# Torque on atomic multipoles and its mapping to forces on frame atoms

An atomic quadrupole has a direction, so an electric field can exert a torque on it. In molecular dynamics with point atoms, the equations of motion accept forces on atoms and no torques. This tutorial derives the torque from the electrostatic energy, converts it into two forces on the atoms that define the multipole axis, and applies the result to a model N₂ molecule near Na⁺.

## 1. Premises and conventions

SI units are used, repeated Cartesian indices $a,b,c,d$ are summed, and $\epsilon_{abc}$ is the Levi-Civita symbol.

**Moments.** An atom contains charges $e_i$ at displacements $\mathbf x_i$ from its site. Its charge, dipole and traceless Buckingham quadrupole are

$$q=\sum_i e_i,\qquad \mu_a=\sum_i e_i x_{ia},\qquad \Theta_{ab}=\tfrac12\sum_i e_i\,(3x_{ia}x_{ib}-x_i^2\delta_{ab}).$$

**Field.** The sources of the static potential $\phi$ lie outside the atom. With $E_a=-\partial_a\phi$, define $G_{ab}=\partial_aE_b=-\partial_a\partial_b\phi$. This tensor is symmetric because derivatives commute, and traceless because $\phi$ obeys Laplace's equation at the site.

**Frame.** Atoms A and B are at $\mathbf r_A$ and $\mathbf r_B$. Let $\mathbf r=\mathbf r_B-\mathbf r_A$, $l=|\mathbf r|$ and $\mathbf u=\mathbf r/l$. The multipoles sit on A, are axially symmetric about $\mathbf u$, and have constant components in this frame:

$$\boldsymbol\mu=\mu\,\mathbf u,\qquad \Theta_{ab}=\tfrac12\Theta\,(3u_au_b-\delta_{ab}).$$

Here $\Theta$ is the component of the quadrupole along the axis.

## 2. The energy

Expand $\sum_i e_i\phi(\mathbf x_i)$ about the site and keep terms through second order in the displacements:

$$U=q\phi-\mu_aE_a-\tfrac12 M_{ab}G_{ab},\qquad M_{ab}=\sum_i e_ix_{ia}x_{ib}.$$

The definition of $\Theta_{ab}$ gives $M_{ab}=\tfrac23\Theta_{ab}+\tfrac13\delta_{ab}M_{cc}$. The trace part contributes nothing, since $\delta_{ab}G_{ab}=0$. Therefore

$$\boxed{U=q\phi-\mu_aE_a-\tfrac13\Theta_{ab}G_{ab}}$$

This truncated energy defines the model. All forces and torques below are its derivatives.

## 3. The torque

Rotate the moments by a small angle vector $\delta\boldsymbol\omega$, holding the site and the field fixed. The torque is defined by $\delta U=-\tau_a\,\delta\omega_a$.

A vector changes by $\delta\boldsymbol\mu=\delta\boldsymbol\omega\times\boldsymbol\mu$, or $\delta\mu_c=\epsilon_{abc}\,\delta\omega_a\,\mu_b$. A second-rank tensor receives one such change for each index:

$$\delta\Theta_{cd}=\epsilon_{abc}\,\delta\omega_a\Theta_{bd}+\epsilon_{abd}\,\delta\omega_a\Theta_{cb}.$$

Contract this with $G_{cd}$. Because $\Theta$ and $G$ are symmetric, exchanging the names $c$ and $d$ in the second term turns it into the first. The two terms are equal, so

$$\delta U=-\delta\omega_a\,\epsilon_{abc}\left[\mu_bE_c+\tfrac23\Theta_{bd}G_{dc}\right].$$

Comparison with the definition gives

$$\boxed{\tau_a=\epsilon_{abc}\left[\mu_bE_c+\tfrac23\Theta_{bd}\,\partial_dE_c\right]}$$

The factor is $\tfrac23$, twice the factor in the energy, because both indices of the quadrupole rotate.

Now insert the axial moments. The $\delta_{bd}$ part of $\Theta_{bd}$ gives $\epsilon_{abc}G_{bc}=0$, and the remainder gives

$$\boldsymbol\tau=\mathbf u\times\left(\mu\,\mathbf E+\Theta\,G\mathbf u\right).$$

Hence $\boldsymbol\tau\cdot\mathbf u=0$. The mapping relies on this property.

## 4. From torque to frame forces

Displace the atoms by $\delta\mathbf r_A$ and $\delta\mathbf r_B$, so that $\delta\mathbf r=\delta\mathbf r_B-\delta\mathbf r_A$. The axis changes by

$$\delta\mathbf u=\frac{\delta\mathbf r-\mathbf u(\mathbf u\cdot\delta\mathbf r)}{l}.$$

The rotation

$$\delta\boldsymbol\omega=\mathbf u\times\delta\mathbf u=\frac{\mathbf r\times\delta\mathbf r}{l^2}$$

produces this change: since $\mathbf u\cdot\delta\mathbf u=0$, one finds $(\mathbf u\times\delta\mathbf u)\times\mathbf u=\delta\mathbf u$. A further rotation about $\mathbf u$ would leave axial moments unchanged, so none is needed.

The energy change caused by the turning axis is

$$\delta U_{\rm axis}=-\boldsymbol\tau\cdot\frac{\mathbf r\times\delta\mathbf r}{l^2}
=-\frac{\boldsymbol\tau\times\mathbf r}{l^2}\cdot(\delta\mathbf r_B-\delta\mathbf r_A),$$

where the second step is a cyclic exchange in the scalar triple product. The coefficients of the two displacements are minus the forces:

$$\boxed{\mathbf F_B=\frac{\boldsymbol\tau\times\mathbf r}{l^2},\qquad \mathbf F_A=-\mathbf F_B}$$

These are the frame forces. Site A also feels the force obtained by moving the site with $\mathbf u$ held fixed:

$$f_a=qE_a+\mu_b\,\partial_aE_b+\tfrac13\Theta_{bc}\,\partial_aG_{bc}.$$

By the chain rule, the total electrostatic force from these multipoles is $\mathbf f+\mathbf F_A$ on A and $\mathbf F_B$ on B.

## 5. Conservation laws

The frame forces add to zero. Their moment about any origin is

$$\mathbf r_A\times\mathbf F_A+\mathbf r_B\times\mathbf F_B=\mathbf r\times\mathbf F_B
=\boldsymbol\tau-\mathbf u(\mathbf u\cdot\boldsymbol\tau)=\boldsymbol\tau.$$

The last equality uses $\boldsymbol\tau\perp\mathbf u$. The pair of forces thus reproduces the torque without adding a net force.

For an isolated system without periodic boundaries or external potentials, let the field come from particles that are included in the simulation, and let every force be a derivative of the same energy, which depends only on the particles' positions relative to one another. Moving all particles together by $\delta\mathbf t$, or rotating them together by $\delta\boldsymbol\omega$, leaves that energy unchanged:

$$0=-\delta\mathbf t\cdot\sum_i\mathbf F_i^{\rm tot},\qquad
0=-\delta\boldsymbol\omega\cdot\sum_i\mathbf r_i\times\mathbf F_i^{\rm tot}.$$

Both displacements are arbitrary, so the total force and the total moment vanish. Total linear and angular momentum are conserved. The sum includes the reaction forces on the field sources.

## 6. An axial quadrupole near an ion

Place an ion of charge $ze$ at the origin and a site with $q=\mu=0$ at $\mathbf s$. Let $s=|\mathbf s|$, $\hat{\mathbf s}=\mathbf s/s$ and $\gamma=\hat{\mathbf s}\cdot\mathbf u$. Differentiating the Coulomb field gives

$$G_{ab}=\frac{ze}{4\pi\varepsilon_0 s^3}\left(\delta_{ab}-3\hat s_a\hat s_b\right).$$

With $K=ze\Theta/(4\pi\varepsilon_0)$, the energy and the torque become

$$U=\frac{K(3\gamma^2-1)}{2s^3},\qquad
\boldsymbol\tau=\frac{3K\gamma}{s^3}\,\hat{\mathbf s}\times\mathbf u.$$

The gradient of $U$ with respect to $\mathbf s$ at fixed $\mathbf u$ gives the site force

$$\mathbf f=\frac{3K}{2s^4}\left[(5\gamma^2-1)\hat{\mathbf s}-2\gamma\,\mathbf u\right].$$

Its moment about the ion is $\mathbf s\times\mathbf f=-3K\gamma\,(\hat{\mathbf s}\times\mathbf u)/s^3=-\boldsymbol\tau$. The frame forces supply $+\boldsymbol\tau$, and the balance closes.

## 7. Numerical illustration: N₂ near Na⁺

**Model.** Na⁺ is a point charge with $z=1$ at the origin. The N₂ model has an assumed bond length $l=$ 1.1 Å and, on each atom, an assumed axial quadrupole $\Theta=$ −0.5 $ea_0^2$, where $a_0$ is the Bohr radius. Atomic charges and dipoles are set to zero. Polarisation and short-range forces are left out of the model energy, so the results below belong to this electrostatic model.

**Geometry.** The bond midpoint lies on the $z$ axis at $D=$ 3.5 Å from the ion. The bond makes an angle $\theta=$ 45° with that axis, in the $xz$ plane:

$$\mathbf u=(\sin\theta,0,\cos\theta),\qquad
\mathbf s_A=D\hat{\mathbf z}-\tfrac l2\mathbf u,\qquad
\mathbf s_B=D\hat{\mathbf z}+\tfrac l2\mathbf u.$$

**Two sites, one frame.** The axis of site B runs from B to A and equals $-\mathbf u$. The quadrupole is even in $\mathbf u$, so its tensor is the same. Exchanging A and B in the mapping gives a force $\boldsymbol\tau_B\times(-\mathbf r)/l^2$ on A and the opposite force on B. The contributions of both sites therefore combine to

$$\mathbf F_B=\frac{(\boldsymbol\tau_A+\boldsymbol\tau_B)\times\mathbf r}{l^2}=-\mathbf F_A.$$

**Torques.** Since $\mathbf s_A\times\mathbf u=\mathbf s_B\times\mathbf u=D\sin\theta\,\hat{\mathbf y}$, the torque on site $i$ is

$$\tau_{i,y}=\frac{3K\,(\mathbf s_i\cdot\mathbf u)\,D\sin\theta}{s_i^5},\qquad
\mathbf s_{A,B}\cdot\mathbf u=D\cos\theta\mp\tfrac l2.$$

The inputs give:

- $K=$ −2.02 eV Å³
- $s_A=$ 3.14 Å and $s_B=$ 3.91 Å
- $\tau_{A,y}=$ −95.1 meV and $\tau_{B,y}=$ −49.7 meV

Both torques are negative. A positive rotation about $y$ increases $\theta$, so these torques turn the bond towards the line from the ion to the midpoint.

Do the torques keep this sign when the bond points in another direction? The figure shows both site torques and their sum against $\theta$, with $D=$ 3.5 Å, $l=$ 1.1 Å and $\Theta=$ −0.5 $ea_0^2$ held fixed. The sum is negative until the bond is perpendicular to the $z$ axis, vanishes there and is positive beyond, so the bond is always turned towards the nearer alignment with the axis, although close to the perpendicular orientation the two site torques oppose each other.

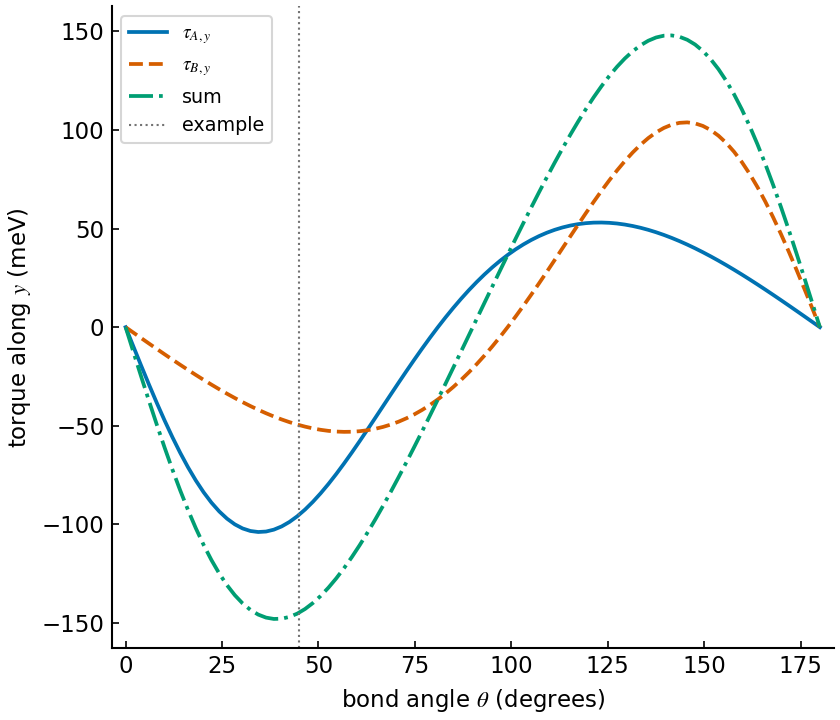

**Forces.** Because $\hat{\mathbf y}\times\mathbf u=(\cos\theta,0,-\sin\theta)$, the frame force on B is

$$\mathbf F_B=\frac{\tau_{A,y}+\tau_{B,y}}{l}\,(\cos\theta,0,-\sin\theta).$$

Adding the site forces of Section 6 gives the following components, all in meV/Å:

| Particle | Site force $x$ | Site force $z$ | Frame force $x$ | Frame force $z$ | Total $x$ | Total $z$ |
|---|---:|---:|---:|---:|---:|---:|
| N (A) | 30.6 | -0.3 | 93.1 | -93.1 | 123.7 | -93.4 |
| N (B) | 11.6 | -11.5 | -93.1 | 93.1 | -81.4 | 81.5 |
| Na⁺ | -42.2 | 11.8 | 0 | 0 | -42.2 | 11.8 |

The Na⁺ row contains the reaction to the two site forces. Before rounding, each total column adds to zero.

**Angular momentum.** The force on Na⁺ has no moment about the origin, where the ion sits. The site forces on the two N atoms have a combined moment of 145 meV along $y$. The frame forces contribute −145 meV, so the total moment is zero. Omitting the frame forces would leave the first value as a spurious source of angular momentum.